# Hydrogen-desorption-limited growth of Ge(100) from GeH₄

A germanium surface growing from germane carries hydrogen left by the precursor. That hydrogen blocks the sites on which the next molecule must react, so growth needs both a supply of GeH₄ and the removal of H₂. For the model stated below, the steady growth rate $G$, in monolayers per unit time, is

$$
G=k_d\,\theta,\qquad
\theta=\frac{2+K-\sqrt{K(K+4)}}{2},\qquad
K=\frac{k_d}{k_a p}.
$$

Here $\theta$ is the fraction of surface sites holding hydrogen, $p$ is the GeH₄ pressure at the surface, $k_a$ is the adsorption constant and $k_d$ is the desorption constant. When $K$ is small, $G$ approaches $k_d$ and does not depend on pressure. When $K$ is large, $G$ approaches $k_a p$.

## Premises and conventions

**Sites.** The surface atoms form dimers. Each dimer has two atoms, and each atom offers one site, written $*$. A site is empty or holds one hydrogen atom, written H\*. One monolayer is one Ge atom per site. Each added monolayer buries as many sites as it exposes, and the hydrogen moves to the new surface. The number of sites per area, $N_s$, is therefore constant during growth.

**Arrangement of hydrogen.** Hydrogen migrates quickly compared with adsorption and desorption, so its arrangement is in equilibrium at the current coverage. Two hydrogen atoms on one dimer bind strongly as a pair, and different dimers do not interact. We take the limit of strong pairing, in which a dimer is either empty or doubly occupied. On a large surface the absence of interaction makes the dimers statistically independent. A dimer is then full with probability $\theta$ and empty with probability $1-\theta$.

**Adsorption.** A GeH₄ molecule reacts with two empty sites on neighbouring dimers, one site on each:

$$
\mathrm{GeH_4}+2\,*\;\longrightarrow\;\mathrm{Ge}+2\,\mathrm{H}^*+\mathrm{H_2}.
$$

The step is irreversible, and the deposited Ge atom stays in the crystal.

**Desorption.** A doubly occupied dimer releases its pair as one H₂ molecule, with probability $\kappa$ per unit time:

$$
2\,\mathrm{H}^*\;\longrightarrow\;\mathrm{H_2}+2\,*.
$$

Hydrogen from the gas does not adsorb again.

**Gas.** The pressure $p$ is uniform over the surface and constant in time. No other reaction adds or removes germanium or hydrogen.

## From the premises to the two rates

The two sites needed for adsorption lie on different dimers. Each is empty with probability $1-\theta$, and the dimers are independent, so both are empty with probability $(1-\theta)^2$. The number of GeH₄ molecules reacting per site and unit time is therefore

$$
r_a=k_a p\,(1-\theta)^2 .
$$

This equation defines $k_a$, which includes the number of neighbouring pairs per site.

For desorption, count the dimers. There are $N_s/2$ of them per area, and a fraction $\theta$ is full. The number of H₂ molecules leaving per area and unit time is $\kappa\theta N_s/2$. Division by $N_s$ gives the number per site:

$$
r_d=\frac{\kappa}{2}\,\theta=k_d\theta,\qquad k_d=\frac{\kappa}{2}.
$$

The rate is first order in $\theta$, although two atoms leave together, because the atoms are already paired.

The factor of one half matters when a desorption constant is carried into the growth formula. With adsorption switched off, each H₂ molecule removes two hydrogen atoms, so

$$
\frac{d\theta}{dt}=-2k_d\theta=-\kappa\theta .
$$

The constant that describes the exponential decay of the coverage is thus $\kappa$. The constant that sets the growth rate in monolayers per unit time is $k_d=\kappa/2$.

## The hydrogen balance

Each adsorption event adds two hydrogen atoms to the surface, and each desorption event removes two. The coverage obeys

$$
\frac{d\theta}{dt}=2k_a p(1-\theta)^2-2k_d\theta .
$$

In the steady state the left side is zero. The common factor 2 cancels, and

$$
k_a p(1-\theta)^2=k_d\theta .
$$

Each adsorption event deposits one Ge atom, so the growth rate in monolayers per unit time is $G=r_a$. The steady balance says that $r_a=r_d$, hence

$$
G=k_a p(1-\theta)^2=k_d\theta .
$$

The sum of the two reactions is $\mathrm{GeH_4}\to\mathrm{Ge}+2\,\mathrm{H_2}$. One of these two H₂ molecules leaves in the adsorption step and the other in the desorption step. This is why one desorption event accompanies each deposited atom in the steady state.

## Solving for the coverage

Divide the steady balance by $k_a p$ and use $K=k_d/(k_a p)$:

$$
(1-\theta)^2=K\theta .
$$

Expanding the square and collecting terms gives

$$
\theta^2-(2+K)\theta+1=0 .
$$

The discriminant is $(2+K)^2-4=K(K+4)$, which is positive for $K>0$. The two roots are

$$
\theta_\pm=\frac{2+K\pm\sqrt{K(K+4)}}{2}.
$$

Their product is 1, the constant term of the quadratic, and their sum is positive. Both roots are therefore positive. They are also different, so one lies below 1 and the other above it. A coverage cannot exceed 1, which selects $\theta_-$. From here on, $\theta_s$ denotes this steady coverage.

Because $\theta_s=1/\theta_+$, the same root can be written as

$$
\theta_s=\frac{2}{2+K+\sqrt{K(K+4)}} .
$$

This form has no difference of nearly equal numbers at large $K$ and is the better one for a spreadsheet.

## Why the surface reaches this state

A steady solution describes growth if the coverage moves towards it. The full rate equation can be solved to show that it does.

The right side of the hydrogen balance is a quadratic in $\theta$ with leading coefficient $2k_a p$ and roots $\theta_s$ and $1/\theta_s$. Therefore

$$
\frac{d\theta}{dt}=2k_a p\,(\theta-\theta_s)\left(\theta-\frac1{\theta_s}\right).
$$

At $\theta=0$ the derivative is $2k_a p>0$, and at $\theta=1$ it is $-2k_d<0$. A coverage that starts between 0 and 1 stays there. Define

$$
u=\frac{\theta-\theta_s}{1/\theta_s-\theta}.
$$

The denominator is positive, since $1/\theta_s>1\ge\theta$. Differentiation gives

$$
\frac{du}{dt}
=\frac{1/\theta_s-\theta_s}{(1/\theta_s-\theta)^2}\,\frac{d\theta}{dt}
=-2k_a p\left(\frac1{\theta_s}-\theta_s\right)u .
$$

The difference of the roots is $\sqrt{K(K+4)}$. Hence $u$ decays as $e^{-\lambda t}$, with

$$
\lambda=2k_a p\sqrt{K(K+4)}=2\sqrt{k_d^2+4k_a p\,k_d}.
$$

As $u$ tends to zero, $\theta$ tends to $\theta_s$ from every starting coverage between 0 and 1. For a surface that is bare at $t=0$, the initial value is $u=-\theta_s^2$. Solving the definition of $u$ for $\theta$ then gives

$$
\theta(t)=\theta_s\,\frac{1-e^{-\lambda t}}{1-\theta_s^2e^{-\lambda t}} .
$$

The time $1/\lambda$ is the time constant of the final approach. The equality $G=k_d\theta$ holds once the steady state has been reached; during the transient, the growth rate is $k_a p(1-\theta)^2$.

## Two ceilings on the growth rate

For finite positive $K$ the steady coverage lies strictly between 0 and 1. The two expressions for $G$ then give

$$
G<k_d\qquad\text{and}\qquad G<k_a p .
$$

The first ceiling is set by desorption and the second by adsorption. The distance from each can be bounded without an expansion.

**Desorption ceiling.** Take the positive square root of $(1-\theta_s)^2=K\theta_s$:

$$
1-\frac{G}{k_d}=1-\theta_s=\sqrt{K\theta_s}<\sqrt K .
$$

As $K\to0$ the right side vanishes, so $G/k_d\to1$. Since $\theta_s\to1$ in this limit, the leading shortfall is $\sqrt K$ itself:

$$
G\simeq k_d\left(1-\sqrt K\right),\qquad K\ll1 .
$$

The square root makes the approach slow. Let $\delta=1-\theta_s$ be the relative shortfall. The steady equation becomes $\delta^2=K(1-\delta)$, and the pressure that gives this shortfall is

$$
p_\delta=\frac{k_d}{k_a}\,\frac{1-\delta}{\delta^2}.
$$

Halving $\delta$ multiplies this pressure by $4(1-\delta/2)/(1-\delta)$, which is more than four.

**Adsorption ceiling.** The steady equation gives $\theta_s=(1-\theta_s)^2/K<1/K$. Hence

$$
1-\frac{G}{k_a p}=1-(1-\theta_s)^2=2\theta_s-\theta_s^2<\frac2K .
$$

As $K\to\infty$, the coverage vanishes and $G/(k_a p)\to1$. The leading correction follows from $\theta_s\simeq1/K$:

$$
G\simeq k_a p\left(1-\frac2K\right),\qquad K\gg1 .
$$

**Crossover.** At $K=1$ the ceilings are equal. The coverage is then $(3-\sqrt5)/2$, or 0.382, and the growth rate is this fraction of either ceiling. Taking the smaller ceiling as the growth rate would overestimate it by a factor of 2.62.

## Pressure order

The local reaction order is the slope of a logarithmic plot of growth rate against pressure at fixed temperature:

$$
n=\left(\frac{\partial\ln G}{\partial\ln p}\right)_T .
$$

At fixed temperature $k_d$ is constant and $K$ is proportional to $1/p$. Therefore $n=-d\ln\theta_s/d\ln K$. To find this derivative, take the logarithm of the steady equation:

$$
\ln K=2\ln(1-\theta_s)-\ln\theta_s .
$$

Differentiate with respect to $\ln\theta_s$:

$$
\frac{d\ln K}{d\ln\theta_s}
=-\frac{2\theta_s}{1-\theta_s}-1
=-\frac{1+\theta_s}{1-\theta_s}.
$$

The negative reciprocal is the order:

$$
n=\frac{1-\theta_s}{1+\theta_s}.
$$

It can also be written in terms of $K$. The numerator is $\sqrt{K\theta_s}$. For the denominator,

$$
(1+\theta_s)^2=(1-\theta_s)^2+4\theta_s=(K+4)\theta_s ,
$$

and so

$$
n=\sqrt{\frac{K}{K+4}} .
$$

The order rises from 0 at small $K$ to 1 at large $K$. Zero order means that added germane finds correspondingly fewer pairs of empty sites. First order means that almost all sites are empty.

The relation can be inverted to analyse growth data. If $G$ and $n$ are known at one temperature and pressure, with $0<n<1$, then

$$
\theta_s=\frac{1-n}{1+n},\qquad
k_d=G\,\frac{1+n}{1-n},\qquad
k_a p=G\,\frac{(1+n)^2}{4n^2}.
$$

The second formula is $G/\theta_s$. The third is $G/(1-\theta_s)^2$, with $1-\theta_s=2n/(1+n)$.

## Temperature dependence

Let both constants follow Arrhenius laws:

$$
\kappa=\nu e^{-E_d/k_BT},\qquad
k_d=\frac{\nu}{2}e^{-E_d/k_BT},\qquad
k_a=A e^{-E_a/k_BT}.
$$

The prefactors $\nu$ and $A$ do not depend on temperature, and $0\le E_a<E_d$. At constant pressure,

$$
K=\frac{\nu}{2Ap}\,e^{-(E_d-E_a)/k_BT}.
$$

Since $E_d>E_a$, $K$ increases with temperature and tends to zero as $T\to0$. The low-temperature growth rate therefore approaches $k_d$.

On the hot side $K$ stays below $\nu/(2Ap)$. The regime $G\simeq k_a p$ thus requires $\nu/(2Ap)\gg1$ and a temperature high enough to make $K\gg1$. If $\nu>2Ap$, the crossover $K=1$ occurs at

$$
T_1=\frac{E_d-E_a}{k_B\ln[\nu/(2Ap)]}.
$$

A higher pressure reduces the logarithm and raises $T_1$, so it extends the desorption-limited regime to higher temperatures.

The apparent activation energy is the local slope of an Arrhenius plot. With $\beta=1/(k_BT)$, define

$$
E_{\rm app}=-\left(\frac{\partial\ln G}{\partial\beta}\right)_p .
$$

Since $\ln G=\ln k_d+\ln\theta_s$, the first term contributes $E_d$. For the second, use $d\ln\theta_s/d\ln K=-n$ and $-\partial\ln K/\partial\beta=E_d-E_a$. The result is

$$
E_{\rm app}=E_d-n(E_d-E_a)=(1-n)E_d+nE_a .
$$

The pressure order is thus the weight with which the adsorption energy enters. At small $K$ the slope gives $E_d$, and at large $K$ it gives $E_a$. Between these limits the slope is neither energy, even though each elementary step follows an Arrhenius law.

## Numerical illustration

Consider a model Ge(100) surface at 600 K under GeH₄ at 1 Pa. The following parameters are assumed:

- desorption energy $E_d$ = 1.6 eV
- desorption prefactor $\nu$ = 10¹³ s⁻¹
- adsorption energy $E_a$ = 0.3 eV
- adsorption prefactor $A$ = 1000 Pa⁻¹ s⁻¹

The results below belong to this model.

**Rate constants.** The pair desorption constant is $\kappa$ = 0.364 s⁻¹. Half of it is $k_d$ = 0.182 s⁻¹. The adsorption ceiling is $k_a p$ = 3.02 s⁻¹. Their ratio is $K$ = 0.0602.

**Coverage and growth.** The quadratic gives $\theta_s$ = 0.783. The growth rate is

$G=k_d\theta_s$ = 0.142 monolayers per second.

The other side of the balance, $k_a p(1-\theta_s)^2$, gives 0.142 monolayers per second. Growth is closer to its desorption ceiling than to its adsorption ceiling. The time constant of the final approach to this state is $1/\lambda$ = 0.335 s.

**Response to pressure.** The local order is $n$ = 0.122. Raising the pressure tenfold multiplies the growth rate by 1.18. To bring the growth rate within one tenth of the desorption ceiling, set $\delta=1/10$. The required pressure is 5.42 Pa.

**Response to temperature.** The apparent activation energy is 1.44 eV, which is below the assumed desorption energy because the order is not zero. The same parameters and pressure give the following table. Rates are in monolayers per second.

| $T$ (K) | $k_d$ | $k_a p$ | $\theta_s$ | $G$ | $n$ | $E_{\rm app}$ (eV) |
|---:|---:|---:|---:|---:|---:|---:|
| 500 | 3.73 × 10⁻⁴ | 0.947 | 0.980 | 3.66 × 10⁻⁴ | 0.00992 | 1.59 |
| 600 | 0.182 | 3.02 | 0.783 | 0.142 | 0.122 | 1.44 |
| 700 | 15.1 | 6.92 | 0.254 | 3.85 | 0.594 | 0.827 |
| 800 | 416 | 12.9 | 0.0292 | 12.1 | 0.943 | 0.374 |

The ceilings cross at $T_1$ = 676 K. At 500 K the growth rate is close to $k_d$, with a shortfall of 1.97 %. At 800 K it is close to $k_a p$, with a shortfall of 5.75 %. Across the table the surface changes from nearly full to nearly empty, and the slope of the Arrhenius plot falls from near $E_d$ towards $E_a$.

The growth rate follows the desorption ceiling on the cold side, bends over below the crossing of the two ceilings, and approaches the adsorption ceiling on the hot side. The plot shows $G$, $k_d$ and $k_a p$ on a logarithmic scale against $1000/T$, with the pressure held at 1 Pa and the energies and prefactors assumed above; the vertical line marks $T_1$.

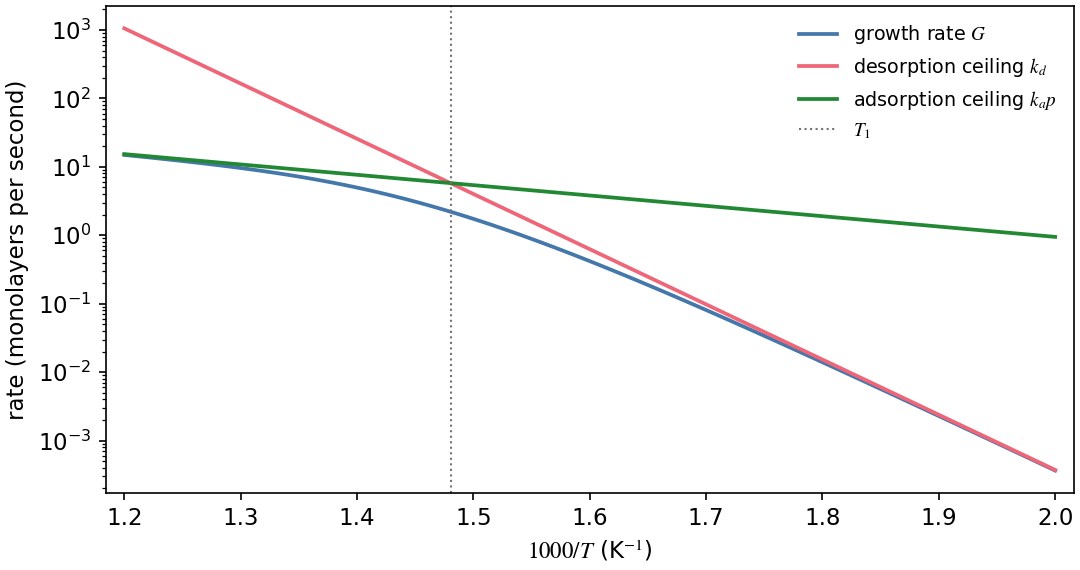

